# Silicon lost while gold plates from HF

Gold ions in HF can take electrons from silicon and plate as metal. Each electron they take is paid for by dissolving silicon, so a count of plated gold, together with the hydrogen yield, gives a count of missing silicon.

## Problem

A silicon wafer lies in HF containing a trace of gold chloride, with the gold present as $\mathrm{AuCl_4^-}$. The data describe a model system.

| Quantity | Symbol | Value |
|---|---|---|
| Plated gold atoms per wafer area | $N$ | 2 × 10¹⁴ cm⁻² |
| Electrons taken per gold ion | $z$ | 3 |
| $\mathrm{H_2}$ molecules formed per dissolved Si atom | $x$ | 0.4 |
| Atomic density of silicon (assumed) | $n_\mathrm{Si}$ | 5 × 10²² cm⁻³ |
| Fraction of the wafer area occupied by pit mouths | $\varphi$ | 0.01 |

Premises:

- Silicon is the sole source of electrons, and no net charge accumulates.
- Gold ions and hydrogen formation are the sole electron acceptors.
- All dissolved silicon ends as $\mathrm{SiF_6^{2-}}$.
- All plated gold stays on the wafer and is counted in $N$.

Find:

1. the number $\nu$ of electrons that each dissolved Si atom supplies to gold ions;
2. the mean silicon loss $h$, defined as the lost volume divided by the whole wafer area;
3. the mean pit depth, and the depth at the centre if every pit is a paraboloid with a circular mouth and the same centre depth;
4. the highest gold concentration that keeps the centre depth of such pits at or below 1 nm on a second, initially gold-free wafer. A liquid layer 2 mm deep covers its face and is not replenished. Take the same $\varphi$, and allow any $x$ from 0 to 1.

## Solution

### Step 1: Count the electrons

Without hydrogen formation, silicon dissolves by the half-reaction

$$\mathrm{Si + 6\,HF \rightarrow SiF_6^{2-} + 6\,H^+ + 4\,e^-}$$

Gold is plated by

$$\mathrm{AuCl_4^- + 3\,e^- \rightarrow Au + 4\,Cl^-}$$

Forming one $\mathrm{H_2}$ molecule from two $\mathrm{H^+}$ takes two electrons.

**Pause and predict.** If some electrons go to hydrogen, does the same amount of gold cost more silicon or less?

Of the four electrons released per Si atom, $2x$ go to hydrogen. The rest go to gold:

$$\nu = 4 - 2x$$

Here ν = 4 − 2 × 0.4 = 3.2. Each Si atom now supplies fewer electrons to gold, so the same gold costs **more** silicon.

The net reaction per dissolved Si atom confirms the count:

$$\mathrm{Si} + 6\,\mathrm{HF} + \tfrac{\nu}{3}\,\mathrm{AuCl_4^-} \rightarrow \mathrm{SiF_6^{2-}} + \tfrac{\nu}{3}\,\mathrm{Au} + \tfrac{4\nu}{3}\,\mathrm{Cl^-} + x\,\mathrm{H_2} + (6-2x)\,\mathrm{H^+}$$

The charge on the left is $-\nu/3$. On the right it is $-2-4\nu/3+6-2x$, which equals $-\nu/3$ because $4-2x=\nu$.

### Step 2: Turn electrons into a thickness

Consider a wafer area $A$. The gold on it has taken $zNA$ electrons. The missing silicon has volume $hA$ and contained $n_\mathrm{Si}hA$ atoms, which supplied $\nu n_\mathrm{Si}hA$ electrons to gold.

**Pause and predict.** Equate the two counts. Which quantity cancels?

The area cancels:

$$zN = \nu n_\mathrm{Si}h \qquad\Longrightarrow\qquad h = \frac{zN}{\nu n_\mathrm{Si}}$$

The units are cm⁻² divided by cm⁻³, which leaves cm. With the data,

h = 3 × (2 × 10¹⁴ cm⁻²) / (3.2 × 5 × 10²² cm⁻³) = 3.75 × 10⁻⁹ cm = **0.0375 nm**.

Compare this with the edge of a cube holding one silicon atom on average, $n_\mathrm{Si}^{-1/3}$ = 0.271 nm. The mean loss is smaller. It is therefore a count of missing atoms expressed as a length, not the thickness of a complete atomic layer.

### Step 3: Confine the loss to pits

**Pause and predict.** The same volume is now taken from a fraction $\varphi$ of the area. Should $h$ be multiplied or divided by $\varphi$?

Let $\bar d$ be the depth averaged over the pit mouths. The lost volume is both $hA$ and $\bar d\,\varphi A$, so

$$\bar d = \frac{h}{\varphi}$$

This gives (0.0375 nm) / 0.01 = **3.75 nm**. For equally deep pits with vertical walls and a flat floor, that is the depth everywhere in the pit.

A paraboloidal pit with mouth radius $a$ and centre depth $d_0$ has the profile $d(r)=d_0(1-r^2/a^2)$. Its mean depth is

$$\bar d = \frac{1}{\pi a^2}\int_0^a d_0\left(1-\frac{r^2}{a^2}\right)2\pi r\,dr = \frac{d_0}{2}$$

With the same $d_0$ in every pit, this is also the average over all pit mouths. Hence

$$d_0 = \frac{2h}{\varphi} = \frac{2zN}{\nu n_\mathrm{Si}\varphi}$$

and the centre depth is 2 × (3.75 nm) = **7.50 nm**.

The table keeps $N$, $n_\mathrm{Si}$ and $\varphi$ fixed and varies the hydrogen yield.

| $x$ | $\nu$ | Si atoms lost per Au atom, $z/\nu$ | $h$ (nm) | $h/\varphi$ (nm) | $d_0$ (nm) |
|---|---|---|---|---|---|
| 0 | 4 | 0.750 | 0.0300 | 3 | 6 |
| 0.4 | 3.2 | 0.938 | 0.0375 | 3.75 | 7.50 |
| 1 | 2 | 1.50 | 0.0600 | 6 | 12 |

### Step 4: Limit the gold in the liquid

**Pause and predict.** The hydrogen yield on the second wafer may lie anywhere from 0 to 1. Which value must the limit be based on?

For fixed $N$,

$$\frac{dh}{dx} = \frac{2zN}{n_\mathrm{Si}(4-2x)^2} > 0$$

The loss grows with $x$, so the deepest pits occur at $x=1$, where $\nu=2$.

Pit depth is plotted against the hydrogen yield $x$, with $N$ = 2 × 10¹⁴ cm⁻², $n_\mathrm{Si}$ = 5 × 10²² cm⁻³ and $\varphi$ = 0.01 held fixed. The mean depth and the centre depth of paraboloidal pits both rise ever more steeply with $x$, and each doubles between $x=0$ and $x=1$.

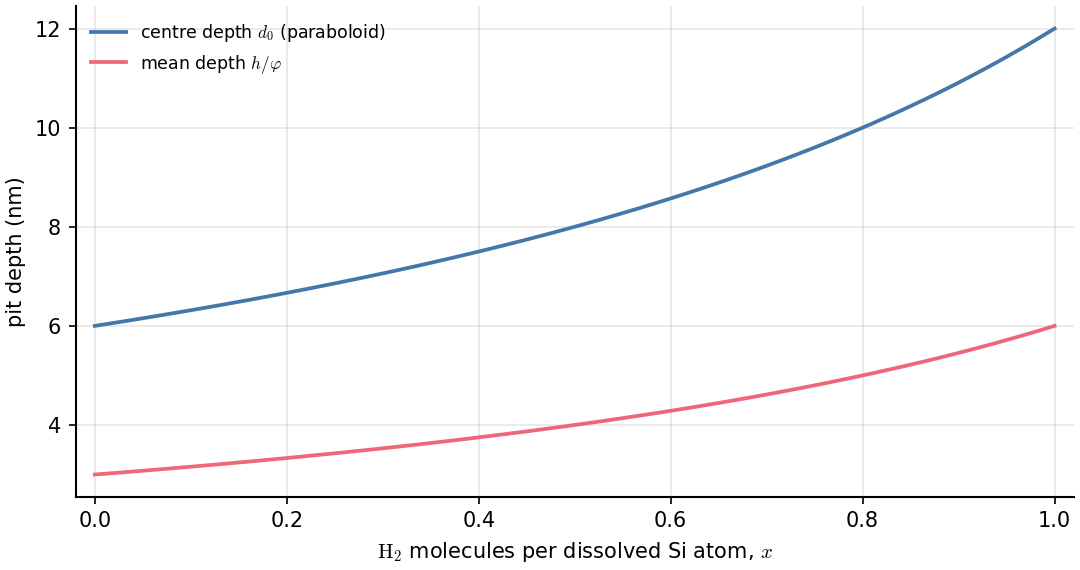

The amount of plated gold also needs an upper bound. A liquid layer of depth $\ell$ and initial gold concentration $c$, in moles per volume, holds $N_\mathrm{A}c\ell$ gold atoms per wafer area, where $N_\mathrm{A}$ is the Avogadro constant. The bound is reached when all of them plate:

$$N \le N_\mathrm{A}c\ell$$

Put this largest $N$, together with $z=3$ and $\nu=2$, into the centre depth:

$$d_0 = \frac{3N_\mathrm{A}c\ell}{n_\mathrm{Si}\varphi}$$

Requiring $d_0\le d_\mathrm{lim}$ gives

$$c_\mathrm{max} = \frac{n_\mathrm{Si}\varphi d_\mathrm{lim}}{3N_\mathrm{A}\ell}$$

In SI units,

c_max = (5.00 × 10²⁸ m⁻³ × 0.01 × 1.00 × 10⁻⁹ m) / (3 × 6.022 × 10²³ mol⁻¹ × 0.00200 m) = **1.38 × 10⁻⁴ mol m⁻³**.

**Check by going forward.** At this concentration the liquid can plate 1.67 × 10¹³ cm⁻² of gold. With $\nu=2$ the mean loss is 0.00500 nm. Dividing by $\varphi$ and doubling for the paraboloid returns a centre depth of 1 nm, the required limit.

## Answers

1. ν = 3.2 electrons to gold per dissolved Si atom.
2. Mean silicon loss: 0.0375 nm.
3. Mean pit depth: 3.75 nm; centre depth of equally deep paraboloidal pits: 7.50 nm.
4. Highest initial gold concentration: 1.38 × 10⁻⁴ mol m⁻³.

The lengths and the concentration belong to the model with the assumed $n_\mathrm{Si}$.